# Pairing theorem of the Pariser–Parr–Pople model

The Pariser–Parr–Pople (PPP) Hamiltonian on a bipartite lattice has a symmetry that exchanges electrons and holes. It pairs the states of the cation with those of the anion. It also divides the states of the neutral system into two classes, plus and minus, and gives a dipole selection rule between them.

## Model and premises

There are $L$ sites at positions $\mathbf r_i$, each with one orbital, and the orbitals are orthonormal. The fermion operator $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$. Define

$$n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma},\qquad n_i=n_{i\uparrow}+n_{i\downarrow},\qquad q_i=n_i-1,\qquad K_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}.$$

The electron number is $N=\sum_i n_i$. The neutral system is half filled, $N=L$. The cation has $N=L-1$ and the anion $N=L+1$.

1. **Bipartite hopping.** The sites divide into starred ones, with $s_i=+1$, and unstarred ones, with $s_i=-1$. The hopping amplitudes $t_{ij}=t_{ji}$ are real and independent of spin, and they vanish when $s_i=s_j$.
2. **Equal site parameters.** All sites have the same orbital energy $\alpha$ and the same on-site repulsion $U$. An electron removed from the system has zero energy.
3. **Neutral sites.** Each site carries a core of charge $+e$, with $e>0$. For $i\ne j$, one real function $V_{ij}=V_{ji}$ gives the electron–electron repulsion, the electron–core attraction and the core–core repulsion. A pair of sites therefore contributes $V_{ij}(n_in_j-n_i-n_j+1)=V_{ij}q_iq_j$.
4. **Point-charge dipole.** The dipole operator is $\boldsymbol\mu=-e\sum_i\mathbf r_iq_i$.
5. **Fixed geometry.** Positions and parameters are the same for all states and all $N$.

The Hamiltonian is

$$H=\alpha N-\sum_{i\ne j}t_{ij}K_{ij}+U\sum_i n_{i\uparrow}n_{i\downarrow}+\frac12\sum_{i\ne j}V_{ij}q_iq_j. \tag{1}$$

The sums over $i\neq j$ run over ordered pairs. No condition is placed on the size of $U$ or on the range of $V_{ij}$, which may couple sites of the same sublattice.

## Step 1: separate the symmetric part

Expanding the product on the right verifies the identity

$$n_{i\uparrow}n_{i\downarrow}=\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right)+\tfrac12n_i-\tfrac14.$$

Inserting it in (1) gives

$$H=H_s+\bar\alpha N-\tfrac14UL,\qquad \bar\alpha=\alpha+\tfrac12U, \tag{2}$$

$$H_s=-\sum_{i\ne j}t_{ij}K_{ij}+U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right)+\frac12\sum_{i\ne j}V_{ij}q_iq_j. \tag{3}$$

Both $H$ and $H_s$ conserve $N$ and the total spin. At fixed $N$ they differ by a constant and have the same eigenvectors.

## Step 2: construct the pairing operator

Define

$$J=e^{\pi G/2},\qquad G=\sum_iG_i,\qquad G_i=s_i\left(c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}-c_{i\downarrow}c_{i\uparrow}\right).$$

Since $G^\dagger=-G$, the operator $J$ is unitary. The identity $[ab,c]=a\{b,c\}-\{a,c\}b$ gives

$$[G,c_{i\uparrow}]=-s_ic^\dagger_{i\downarrow},\quad [G,c^\dagger_{i\downarrow}]=s_ic_{i\uparrow},\quad [G,c_{i\downarrow}]=s_ic^\dagger_{i\uparrow},\quad [G,c^\dagger_{i\uparrow}]=-s_ic_{i\downarrow}.$$

For each of these operators $[G,[G,c]]=-c$. The series of nested commutators therefore sums to $e^{\theta G}ce^{-\theta G}=c\cos\theta+[G,c]\sin\theta$. At $\theta=\pi/2$,

$$Jc_{i\uparrow}J^{-1}=-s_ic^\dagger_{i\downarrow},\qquad Jc_{i\downarrow}J^{-1}=s_ic^\dagger_{i\uparrow}. \tag{4}$$

The action on states follows site by site. The $G_i$ are even in fermion operators and commute with one another, so $J=\prod_iJ_i$ with $J_i=e^{\pi G_i/2}$. Write $|2\rangle=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}|0\rangle$ for a doubly occupied site. The generator $G_i$ annihilates the singly occupied states $|\sigma\rangle$, while $G_i|0\rangle=s_i|2\rangle$ and $G_i|2\rangle=-s_i|0\rangle$. Exponentiating this rotation gives

$$J_i|\sigma\rangle=|\sigma\rangle,\qquad J_i|0\rangle=s_i|2\rangle,\qquad J_i|2\rangle=-s_i|0\rangle. \tag{5}$$

Two properties follow from (5).

- The spin operator of a site vanishes on $|0\rangle$ and $|2\rangle$ and acts within the singly occupied states, where $J_i$ is the identity. Hence $J$ commutes with every site spin and with the total spin.
- $J^2$ gives a factor $-1$ for each empty or doubly occupied site. The number of singly occupied sites has the parity of $N$, so

$$J^2=(-1)^{L-N}. \tag{6}$$

## Step 3: prove the invariance

Apply (4) to $K_{ij}$. The minus sign occurs twice in the spin-up term and cancels, and the exchange of spin labels leaves the sum over $\sigma$ unchanged. Anticommuting the operators then gives

$$JK_{ij}J^{-1}=s_is_j\sum_\sigma c_{i\sigma}c^\dagger_{j\sigma}=2\delta_{ij}-s_is_jK_{ji}. \tag{7}$$

In the same way $n_{i\uparrow}\to1-n_{i\downarrow}$ and $n_{i\downarrow}\to1-n_{i\uparrow}$. Consequently

$$Jq_iJ^{-1}=-q_i,\qquad JNJ^{-1}=2L-N,\qquad J\boldsymbol\mu J^{-1}=-\boldsymbol\mu. \tag{8}$$

Now take the three terms of (3) in turn.

- **Hopping.** Wherever $t_{ij}\ne0$, premise 1 gives $s_is_j=-1$, so $K_{ij}\to K_{ji}$. The sum is unchanged because $t_{ij}=t_{ji}$.
- **On-site repulsion.** The two factors exchange places and each changes sign. They commute, so their product is unchanged.
- **Intersite interaction.** Both $q_i$ and $q_j$ change sign, so their product is unchanged.

Together with (2) and (8), this proves

$$JH_sJ^{-1}=H_s,\qquad JHJ^{-1}=H+2\bar\alpha(L-N). \tag{9}$$

$H_s$ is also invariant under the spin rotation $c_{i\uparrow}\to c_{i\downarrow}$, $c_{i\downarrow}\to-c_{i\uparrow}$. Following (4) by this rotation shows that $H_s$ is invariant under

$$c_{i\sigma}\to s_ic^\dagger_{i\sigma}.$$

This second form reverses $S_z$. It acts on singlets as $J$ does, because a spin rotation leaves a singlet unchanged. All labels below refer to $J$.

## Step 4: cation and anion

Let $\psi_k$ be an eigenstate of $H$ with $N$ electrons and energy $E_k(N)$, where $k=0,1,\dots$ counts states in order of increasing energy. By (8) and (9), the partner $J\psi_k$ has $2L-N$ electrons and the same eigenvalue of $H_s$. It also has the same spin quantum numbers. Since $J$ is unitary, the correspondence is one to one, and (2) gives

$$E_k(2L-N)=E_k(N)+2\bar\alpha(L-N). \tag{10}$$

For $N=L-1$ this reads $E_k(L+1)=E_k(L-1)+2\bar\alpha$. The shift is independent of $k$, so the cation and the anion have the same excitation energies. From (8),

$$\langle J\psi_k|\boldsymbol\mu|J\psi_l\rangle=-\langle\psi_k|\boldsymbol\mu|\psi_l\rangle,$$

so corresponding transitions also have the same dipole strength. Partner states have opposite site charges $-e\langle q_i\rangle$ and equal site spin densities.

Define the ionization energy and the electron affinity at fixed geometry by

$$I=E_0(L-1)-E_0(L),\qquad A=E_0(L)-E_0(L+1).$$

The energy of the neutral system cancels in the sum, and (10) leaves

$$I+A=-2\bar\alpha=-2\alpha-U. \tag{11}$$

This is the value for a single site, whose energies $0$, $\alpha$ and $2\alpha+U$ give $I=-\alpha$ and $A=-\alpha-U$. The sum does not depend on $L$, $t_{ij}$ or $V_{ij}$.

## Step 5: plus and minus states at half filling

For $N=L$, the operator $J$ maps the sector onto itself, commutes with $H$ by (9), and satisfies $J^2=1$ by (6). The energy eigenstates can therefore be chosen such that

$$J\psi=p\,\psi,\qquad p=\pm1.$$

We call a state **plus** or **minus** according to $p$. If a level consists of a single spin multiplet, all its states have the same definite $p$, because $J$ commutes with the spin raising and lowering operators.

Let $O$ be any operator with $JOJ^{-1}=-O$, and let $\psi_a$ and $\psi_b$ have signs $p_a$ and $p_b$. Inserting $J^{-1}J$ on both sides of $O$ gives

$$\langle\psi_a|O|\psi_b\rangle=\langle J\psi_a|JOJ^{-1}|J\psi_b\rangle=-p_ap_b\langle\psi_a|O|\psi_b\rangle. \tag{12}$$

The matrix element vanishes if $p_a=p_b$. Three choices of $O$ give three results.

**Uniform density.** With $O=q_i$ and $a=b$, every state of definite $p$ has

$$\langle n_i\rangle=1\quad\text{on every site}. \tag{13}$$

No spatial symmetry was used. The canonical ensemble at $N=L$ is a mixture of such states, so (13) holds in it at any temperature. For a pure state in a degenerate level, definite $p$ is part of the hypothesis. For example, two sites with $t_{12}=0$ have an eigenstate with both electrons on site 1, which is a superposition of a plus and a minus state.

**Bond orders.** For distinct sites on the same sublattice, (7) shows that $O=K_{ij}+K_{ji}$ is odd under $J$. The bond order $\tfrac12\langle K_{ij}+K_{ji}\rangle$ between them vanishes in every state of definite $p$.

**Selection rule.** With $O=\boldsymbol\mu$,

$$\langle\psi_a|\boldsymbol\mu|\psi_b\rangle=0\qquad\text{if }p_a=p_b. \tag{14}$$

Thus a dipole transition within the neutral system must connect a plus state with a minus state.

## Step 6: covalent and ionic configurations

A configuration is a basis state with definite occupations $n_{i\sigma}$. At half filling, call it *covalent* if every site is singly occupied and *ionic* otherwise. By (5), a covalent configuration $\chi$ obeys $J\chi=\chi$. Eigenvectors of $J$ with different eigenvalues are orthogonal, so a minus state has zero amplitude on every covalent configuration.

Each ionic configuration contains at least one doubly occupied site. With $D=\sum_in_{i\uparrow}n_{i\downarrow}$, it follows that

$$\langle D\rangle\ge1\quad\text{in every minus state}. \tag{15}$$

Equation (5) also determines the sizes of the two classes. $J$ sends each ionic configuration to a different one, up to a sign, so its trace at fixed $S_z$ is the number of covalent configurations. For even $L$, each multiplet with $S\ge1$ has one member with $S_z=0$ and one with $S_z=1$. Subtracting the $S_z=1$ sector from the $S_z=0$ sector therefore leaves the singlets. The numbers $d_\pm$ of plus and minus singlets obey

$$d_++d_-=\binom{L}{L/2}^2-\binom{L}{L/2+1}^2,\qquad d_+-d_-=\binom{L}{L/2}-\binom{L}{L/2+1}. \tag{16}$$

## Step 7: labels for polyenes

Consider a planar chain with even $L$, nonzero hopping between nearest neighbours and no other hopping, and $s_i=(-1)^{i+1}$. Assume that a twofold rotation $R$ about the axis through its centre perpendicular to its plane takes site $i$ to $L+1-i$ and leaves $H$ unchanged. States with $R=+1$ are labelled $A_g$ and those with $R=-1$ are labelled $B_u$. The rotation reverses $\boldsymbol\mu$, so the argument of (12) forbids dipole transitions between states of equal $R$.

Because $s_{L+1-i}=-s_i$, we have $RGR^{-1}=-G$ and hence $RJR^{-1}=J^{-1}$. At half filling $J^{-1}=J$, so $R$ and $J$ commute. The singlets fall into four sectors, ${}^1A_g^\pm$ and ${}^1B_u^\pm$, where the right superscript is $p$.

To identify the sectors of the simplest states, set $U=V_{ij}=0$. The orbitals are then real eigenvectors of the matrix $-t_{ij}$. Each is nondegenerate, since the eigenvalue equation fixes all its amplitudes from the first one, and so each is even or odd under $R$. By premise 1, an orbital $\phi(i)$ has a partner $s_i\phi(i)$ with the opposite eigenvalue. No eigenvalue is zero, because the determinant has magnitude $(t_{12}t_{34}\cdots t_{L-1,L})^2$.

The ground state $\Phi$ therefore has the $L/2$ orbitals of negative eigenvalue doubly occupied. It is a nondegenerate singlet with $R=+1$. The occupied orbitals are orthonormal and are orthogonal to their partners:

$$\sum_i\phi_k(i)\phi_l(i)=\delta_{kl},\qquad\sum_is_i\phi_k(i)\phi_l(i)=0.$$

Adding and subtracting these relations shows that the sum of $\phi_k(i)\phi_l(i)$ over either sublattice is $\delta_{kl}/2$. The square matrix of occupied amplitudes on either sublattice thus has a determinant of magnitude $2^{-L/4}$.

Take the covalent configuration with spin up on the starred sites and spin down on the others. Its amplitude in $\Phi$ is, up to a sign, the product of the two determinants, and has magnitude $2^{-L/2}$. Since this is nonzero, Step 6 shows that $\Phi$ is a plus state.

Let $\phi$ be the highest occupied orbital. The operator

$$X=\sum_{i,j}s_i\phi(i)\phi(j)K_{ij}$$

moves an electron from $\phi$ to its partner, the lowest empty orbital, and conserves spin. By (7),

$$JXJ^{-1}=2\sum_is_i\phi(i)^2-\sum_{i,j}s_j\phi(j)\phi(i)K_{ji}=-X.$$

Also $RXR^{-1}=-X$, since $s_i$ changes sign and $\phi(i)\phi(j)$ does not. Hence $\Phi$ is ${}^1A_g^+$, the single excitation $X\Phi$ is ${}^1B_u^-$, and the double excitation $X^2\Phi$ is ${}^1A_g^+$. The interactions commute with spin, $R$ and $J$, so they mix each of these states within its own sector. From a ${}^1A_g^+$ state, the selection rules leave ${}^1B_u^-$ as the one sector that a dipole transition can reach.

Equation (16) gives the following numbers of singlets.

| Chain | $L$ | $d_+$ | $d_-$ |
|---|---|---|---|
| butadiene | 4 | 11 | 9 |
| hexatriene | 6 | 90 | 85 |
| octatetraene | 8 | 889 | 875 |

## Numerical illustration: a model of butadiene

Take a planar *trans* chain of four sites. All its parameters are assumed, and the results are those of the model.

- The outer bonds have length 1.35 Å and hopping $t_{12}=t_{34}=$ 2.6 eV.
- The central bond has length 1.45 Å and hopping $t_{23}=$ 2.2 eV.
- The bond angles are $2\pi/3$.
- The site parameters are $\alpha=$ −12 eV and $U=$ 11 eV.

For the intersite interaction we assume the Ohno form,

$$V_{ij}=\frac{U}{\sqrt{1+|\mathbf r_i-\mathbf r_j|^2/r_0^2}},\qquad r_0=\frac{e^2}{4\pi\varepsilon_0U},$$

where $r_0=$ 1.31 Å.

**Neutral system.** We diagonalize (1) among the 36 configurations with $N=4$ and $S_z=0$, sorting the states by spin and $R$ without imposing $J$. The two lowest ${}^1A_g$ states come out with $p=+1$, and the lowest ${}^1B_u$ state with $p=-1$. The table lists these three and the lowest singlet of each remaining sector. The leading number counts states within a sector, and the last two columns give magnitudes of dipole matrix elements.

| State | Excitation energy (eV) | $\langle D\rangle$ | Dipole with $1\,{}^1A_g^+$ ($e$ Å) | Dipole with $1\,{}^1B_u^-$ ($e$ Å) |
|---|---|---|---|---|
| $1\,{}^1A_g^+$ | 0 | 0.71 | 0 | 1.202 |
| $2\,{}^1A_g^+$ | 5.51 | 0.43 | 0 | 0.321 |
| $1\,{}^1B_u^-$ | 5.79 | 1.25 | 1.202 | 0 |
| $1\,{}^1A_g^-$ | 7.49 | 1.27 | 0 | **0** |
| $1\,{}^1B_u^+$ | 10.29 | 1.00 | **0** | 0 |

The two bold zeros belong to transitions that spin and $R$ allow but that (14) forbids. Both minus states satisfy (15). The state $2\,{}^1A_g^+$ has $\langle D\rangle<1$, so it contains covalent configurations. It has no dipole matrix element with the ground state, but is connected to it by two dipole steps through $1\,{}^1B_u^-$. In the ground state all four occupations equal 1 and the bond order between sites 1 and 3 vanishes.

**Ions.** The cation and the anion are diagonalized separately, each among its 24 configurations with $S_z=1/2$.

| Quantity | Cation | Anion |
|---|---|---|
| Ground-state energy (eV) | -44.461 | -57.461 |
| First excitation energy (eV) | 2.295 | 2.295 |
| Dipole of that transition ($e$ Å) | 0.487 | 0.487 |
| Ground-state $\langle q_1\rangle$ | -0.371 | 0.371 |

The excitation energies and transition dipoles coincide, and the site charges are opposite, as Step 4 requires. With the neutral ground-state energy of -56.243 eV, the ionization energy is $I=$ 11.783 eV and the electron affinity is $A=$ 1.217 eV. Their sum, 13.000 eV, equals the value $-2\alpha-U=$ 13.000 eV given by (11).

Compared level by level, the anion and cation spectra agree up to a constant shift, as the plot of $E_k(5)$ against $E_k(3)$ shows for all states with $S_z=1/2$ at the parameters above. Every point lies on the line of unit slope predicted by (10), with offset $2\bar\alpha=$ -13.000 eV. The pairing thus holds for the highest excited states as well as for the lowest.

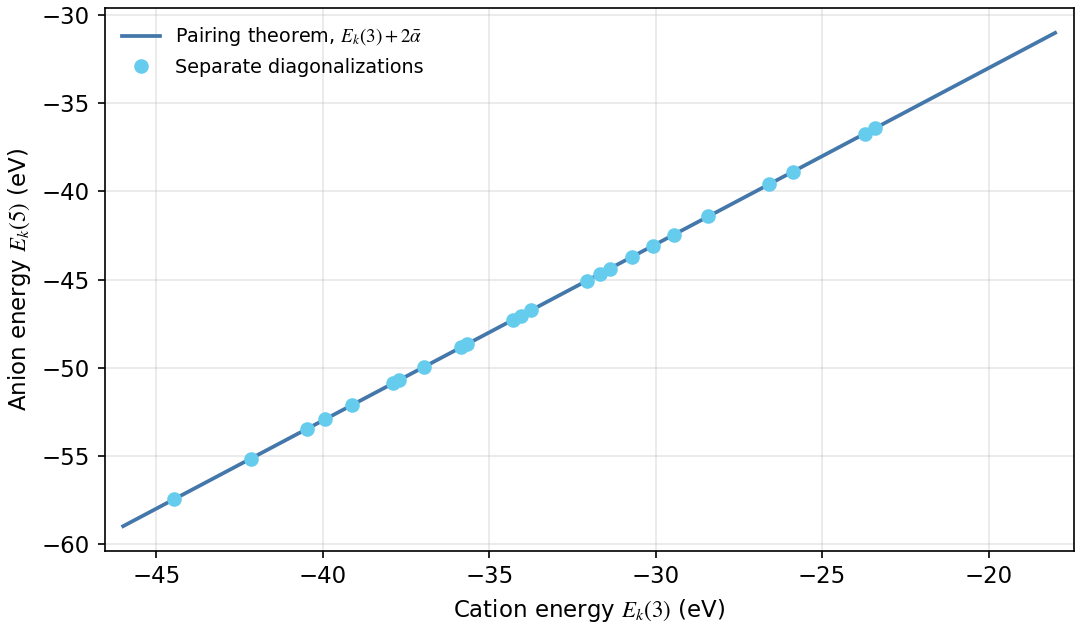

